# Logarithmic enthalpy release from a flat activation spectrum

**Student:** A single thermally activated process relaxes exponentially. How can a glass full of such processes release its enthalpy as the logarithm of time?

**Lecturer:** Through the spread of their barriers. Let me state the premises first, so that you can attack them one by one.

1. The glass contains independent relaxation processes. Each has an activation energy $E$ between $0$ and $E_{\max}$, and each happens once, without a reverse step.
2. At $t=0$ none of them has happened. Those with barriers between $E$ and $E+dE$ store a releasable enthalpy $h\,dE$ per mole of atoms, with $h$ constant over the whole interval.
3. The temperature $T$ is constant for $t>0$, and a process with barrier $E$ has the rate
$$k(E)=\nu\,e^{-E/k_BT},$$
with one attempt rate $\nu$ for all of them.

As for conventions, $\ln$ is the natural logarithm, and $Q(t)$ is the enthalpy released up to time $t$. It is counted positive when the glass gives off heat at constant pressure, so the enthalpy of the glass changes by $-Q$.

**Student:** Then write down $Q$ before you approximate anything.

**Lecturer:** Let $p(E,t)$ be the fraction of processes with barrier $E$ that have not yet happened. Premises 1 and 3 give
$$\frac{\partial p}{\partial t}=-k(E)\,p,\qquad p(E,0)=1,$$
and therefore $p=e^{-k(E)t}$. The fraction $1-p$ has released its enthalpy. Summing over the barriers with the weight from premise 2,
$$Q(t)=h\int_0^{E_{\max}}\left[1-\exp\left(-\nu t\,e^{-E/k_BT}\right)\right]dE .$$

**Student:** An exponential inside an exponential. Where would a logarithm come from?

**Lecturer:** From a change of variable. Take $u=k(E)t=\nu t\,e^{-E/k_BT}$, the expected number of attempts that succeed in time $t$ if the rate stayed available. Then $du=-u\,dE/k_BT$, so
$$dE=-k_BT\,\frac{du}{u}.$$
The lower limit $E=0$ becomes $u=x$, and the upper limit $E=E_{\max}$ becomes $u=\delta$, where
$$x=\nu t,\qquad \delta=\nu t\,e^{-E_{\max}/k_BT}.$$
The minus sign reverses the limits:
$$Q(t)=h k_BT\int_\delta^x\frac{1-e^{-u}}{u}\,du .$$
For large $u$ the integrand approaches $1/u$, and the integral of $1/u$ is the logarithm.

**Student:** That explains the growth, but not the constant beside it. I want the constant derived.

**Lecturer:** Define
$$G(z)=\int_0^z\frac{1-e^{-u}}{u}\,du,\qquad E_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du .$$
The first integrand tends to $1$ as $u\to0$, so $G$ is finite, and $Q=hk_BT\,[G(x)-G(\delta)]$. Now split $G(z)$ at $u=1$:
$$G(z)=\int_0^1\frac{1-e^{-u}}{u}\,du+\int_1^z\frac{du}{u}-\int_1^z\frac{e^{-u}}{u}\,du .$$
The middle term is $\ln z$. The last integral equals $E_1(1)-E_1(z)$. Hence
$$G(z)=\ln z+C+E_1(z),\qquad C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .$$

**Student:** You have given the constant a name. That is not yet a value.

**Lecturer:** Integrate both parts of $C$ by parts, with $1/u$ as the derivative of $\ln u$. For the first,
$$\int_0^1\frac{1-e^{-u}}{u}\,du=\Big[(1-e^{-u})\ln u\Big]_0^1-\int_0^1e^{-u}\ln u\,du .$$
The bracket vanishes at $u=1$ because $\ln1=0$. It vanishes at $u\to0$ because $0\le1-e^{-u}\le u$ and $u\ln u\to0$. For the second,
$$\int_1^\infty\frac{e^{-u}}{u}\,du=\Big[e^{-u}\ln u\Big]_1^\infty+\int_1^\infty e^{-u}\ln u\,du,$$
and this bracket vanishes at both ends too. Subtracting,
$$C=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma .$$
The second equality follows from differentiating $\Gamma(s)=\int_0^\infty u^{s-1}e^{-u}\,du$ at $s=1$. The third is the known value of that derivative, with Euler's constant $\gamma=\lim_{n\to\infty}\left(\sum_{m=1}^n 1/m-\ln n\right)$, which is 0.5772.

So, under the three premises and for any $t>0$,
$$Q(t)=hk_BT\left[\ln(\nu t)+\gamma+E_1(\nu t)-G(\delta)\right].$$

**Student:** And now you drop the last two terms because they look inconvenient?

**Lecturer:** I bound them. In $E_1(x)$ we have $u>x$, so $1/u<1/x$ and
$$0<E_1(x)<\frac1x\int_x^\infty e^{-u}\,du=\frac{e^{-x}}{x}.$$
In $G(\delta)$ the integrand lies between $0$ and $1$, so $0<G(\delta)<\delta$. The first correction vanishes for $\nu t\gg1$ and the second for $\delta\ll1$. With both conditions,
$$\boxed{Q(t)\simeq hk_BT\left[\ln(\nu t)+\gamma\right]}$$
and the error of this expression lies between the bounds just found:
$$-\delta<\frac{Q(t)}{hk_BT}-\ln(\nu t)-\gamma<\frac{e^{-\nu t}}{\nu t}.$$

**Student:** The condition $\delta\ll1$ is opaque. Is it enough that $k_BT\ln(\nu t)$ is smaller than $E_{\max}$?

**Lecturer:** No. Write $\delta$ as
$$\delta=\exp\left[-\frac{E_{\max}-k_BT\ln(\nu t)}{k_BT}\right].$$
The gap between the two energies has to be large compared with $k_BT$. To bring $\delta$ below a chosen $\varepsilon<1$, the gap must exceed $k_BT\ln(1/\varepsilon)$. If the gap closes, $\delta=1$, and the neglected term is $G(1)$, which is 0.797. The boxed formula then overstates the release by nearly that multiple of $hk_BT$, since $E_1(\nu t)$ is still tiny for $\nu t\gg1$.

**Student:** I would have argued more simply. At time $t$, every process with a barrier below $E^*=k_BT\ln(\nu t)$ has happened and none above it has. That gives $Q=hE^*$, with no $\gamma$. What is wrong with it?

**Lecturer:** The front is not sharp. At $E=E^*$ we have $u=1$, so a fraction $e^{-1}$ of the processes there is still waiting. Your sharp front makes two errors. It misses the enthalpy already released above $E^*$, which is
$$hk_BT\int_\delta^1\frac{1-e^{-u}}{u}\,du .$$
It also counts enthalpy still stored below $E^*$, which is
$$hk_BT\int_1^x\frac{e^{-u}}{u}\,du .$$
For $\delta\to0$ and $x\to\infty$ these become 0.797 and 0.219 in units of $hk_BT$. Their difference is the $C$ from before, namely $\gamma$. The smeared front therefore releases as much as a sharp one placed at $E^*+\gamma k_BT$.

**Student:** Another objection. Your logarithm grows without limit, yet the glass stores a finite enthalpy $hE_{\max}$.

**Lecturer:** The boxed formula holds while $\delta\ll1$, and $\delta$ grows in proportion to $t$. For late times go back to the integral over $E$. The slowest process has $k(E_{\max})t=\delta$, so every bracket in the integrand lies between $1-e^{-\delta}$ and $1$. Hence
$$hE_{\max}\left(1-e^{-\delta}\right)\le Q(t)\le hE_{\max},$$
and $Q\to hE_{\max}$ as $t\to\infty$. At the other end, the same integral gives $Q(0)=0$. The divergence of $\ln(\nu t)$ at $t\to0$ lies outside the condition $\nu t\gg1$.

The full release follows the boxed logarithm over many decades of time, then levels off around $\delta=1$ while the logarithm keeps rising. Both are plotted in units of $hk_BT$ against $\nu t$, with $E_{\max}/k_BT$ held at an assumed value of 54.4. At the early end the boxed formula turns negative, whereas the full release tends to zero.

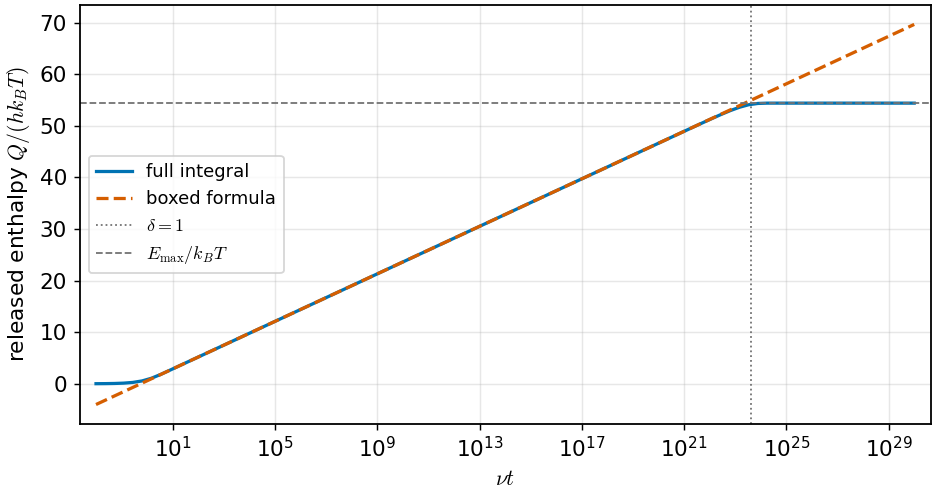

**Student:** Suppose I record the heat flow instead of the accumulated heat. Does the logarithm leave a trace there?

**Lecturer:** Differentiate the integral over $E$ with respect to time, and use the same variable $u$:
$$\frac{dQ}{dt}=h\int_0^{E_{\max}}k(E)\,e^{-k(E)t}\,dE=\frac{hk_BT}{t}\int_\delta^xe^{-u}\,du=\frac{hk_BT}{t}\left(e^{-\delta}-e^{-\nu t}\right).$$
Under the two conditions the parenthesis tends to $1$, and the heat flow is $hk_BT/t$. It contains neither $\nu$ nor $E_{\max}$.

**Student:** Then two readings of the accumulated heat would not reveal $\nu$ either?

**Lecturer:** Their difference would not. For two times $t_1<t_2$ that both satisfy the conditions, subtracting the boxed formula from itself gives
$$Q(t_2)-Q(t_1)\simeq hk_BT\ln\frac{t_2}{t_1}.$$
Both $\nu$ and $\gamma$ cancel. Each tenfold increase of the ageing time releases $hk_BT\ln10$. Where the boxed formula holds, the absolute value of $Q$, counted from the unrelaxed state of premise 2, gives $\nu$ if $h$ is known.

**Student:** Put in numbers, then. Take amorphous Ge$_{15}$Te$_{85}$, relaxed at 320 K.

**Lecturer:** I take a model glass of that composition, aged for 10⁵ s. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| attempt rate $\nu$ | 10¹³ s$^{-1}$ |
| upper edge $E_{\max}$ | 1.5 eV |
| enthalpy density $h$ | 1000 J mol$^{-1}$ eV$^{-1}$ |

Here "mol" means a mole of atoms. The results belong to this model.

First the conditions. The thermal energy $k_BT$ is 27.6 meV, and $\nu t$ is 1.00 × 10¹⁸, so $\ln(\nu t)$ is 41.4. The front stands at $E^*$ = 1.14 eV, below the edge by 12.9 times $k_BT$. This gives $\delta$ = 2.4 × 10⁻⁶. Both conditions are met.

**Student:** And the heat?

**Lecturer:** The boxed formula gives
$$Q\simeq hk_BT\left[\ln(\nu t)+\gamma\right],$$
which is 1158.8 J/mol. Numerical integration of the original integral over $E$ gives 1158.8 J/mol. Since $e^{-\nu t}/(\nu t)<1/(\nu t)<\delta$ here, the error of the boxed formula is smaller than $hk_BT\delta$, or 6.6 × 10⁻⁵ J/mol.

**Student:** I weigh samples in grams.

**Lecturer:** With atomic masses of 72.63 amu for Ge and 127.60 amu for Te, and the atomic fractions from the formula, a mole of atoms weighs 119.4 g. The release is then 9.71 J/g, out of a store $hE_{\max}$ of 12.6 J/g. Ageing the glass ten times as long releases a further 0.532 J/g.